# Finding the energy that gives a parallel beam

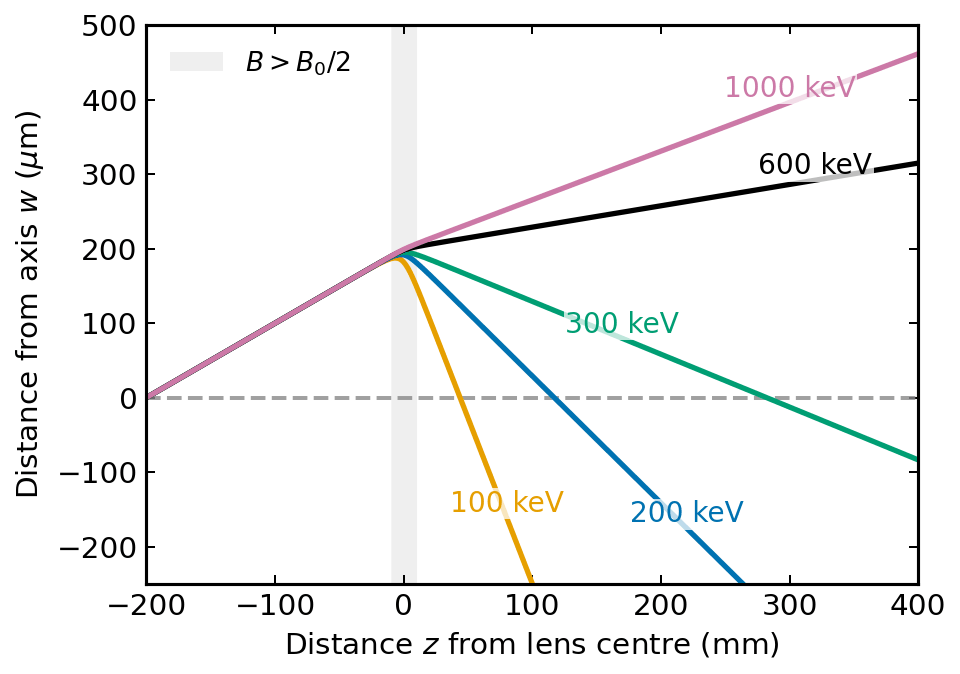

**Question:** These are calculated electron paths through a magnetic lens, with the source and lens current fixed. I want the beam to leave parallel to the axis, but none of the five curves does that. Can I still get the energy from this plot?

**Answer:** Yes, to about 10 keV. You need two slopes and one scaling rule.

**1. Measure the bend.** On these axes, a slope in µm per mm is an angle in milliradians. All the rays come in from the left, rising almost 200 µm over 200 mm, so they arrive at 1.0 mrad. A parallel exit therefore needs a bend of 1.0 mrad.

Now take the black line, well to the right of the grey band. It climbs from about 230 µm at $z=100$ mm to 315 µm at 400 mm, a slope of 0.28 mrad. At 600 keV the lens has removed only $1.0-0.28=0.72$ mrad.

**2. Scale it.** For a weak bend, the angle goes as $1/p^2$, where $p$ is the electron's momentum. The field acts twice: it sets the electron circling around the axis, then pushes that circling motion inwards. Each step brings a factor $1/p$. (The plot's $w$ is measured in a frame that turns with the electrons, so you see only the inward part.)

At these energies you need the relativistic momentum, with $E$ the kinetic energy in keV:

$$(pc)^2=E(E+1022)$$

At 600 keV this is $600\times1622=973\,200$ keV². To raise the bend from 0.72 to 1.0 mrad, multiply by 0.72, which gives about 700 700 keV². Solving for the energy:

$$E=\sqrt{511^2+700\,700}-511\approx 470\ \text{keV}$$

**3. Check it from the other side.** Repeat this with the teal line. Read its height at $z=100$ mm and the place where it meets the dashed axis, and get the slope from those two points. It now runs downhill, so its size *adds* to the 1.0 mrad. Multiply $300\times1322$ by your bend and solve again. You should land within about 10 keV of the first answer.

That also settles which side of the boundary to choose: somewhat below this energy the rays come together at a real image; above it they keep spreading.

**How far can you push the rule?** Try it on the orange line. Scaling from black to 100 keV predicts a bend of about 6.2 mrad, but the drawn line bends by only about 5.5. Look inside the grey band, where the field is above half its peak: the orange ray is already dropping steeply there. The inward pull is proportional to the distance from the axis, so this ray weakens its own focusing. The teal and black rays stay near 200 µm across the band, which is why the rule works for them.

The 470 keV belongs to this bell-shaped model field and this source position. For another lens, the method carries over but the number doesn't.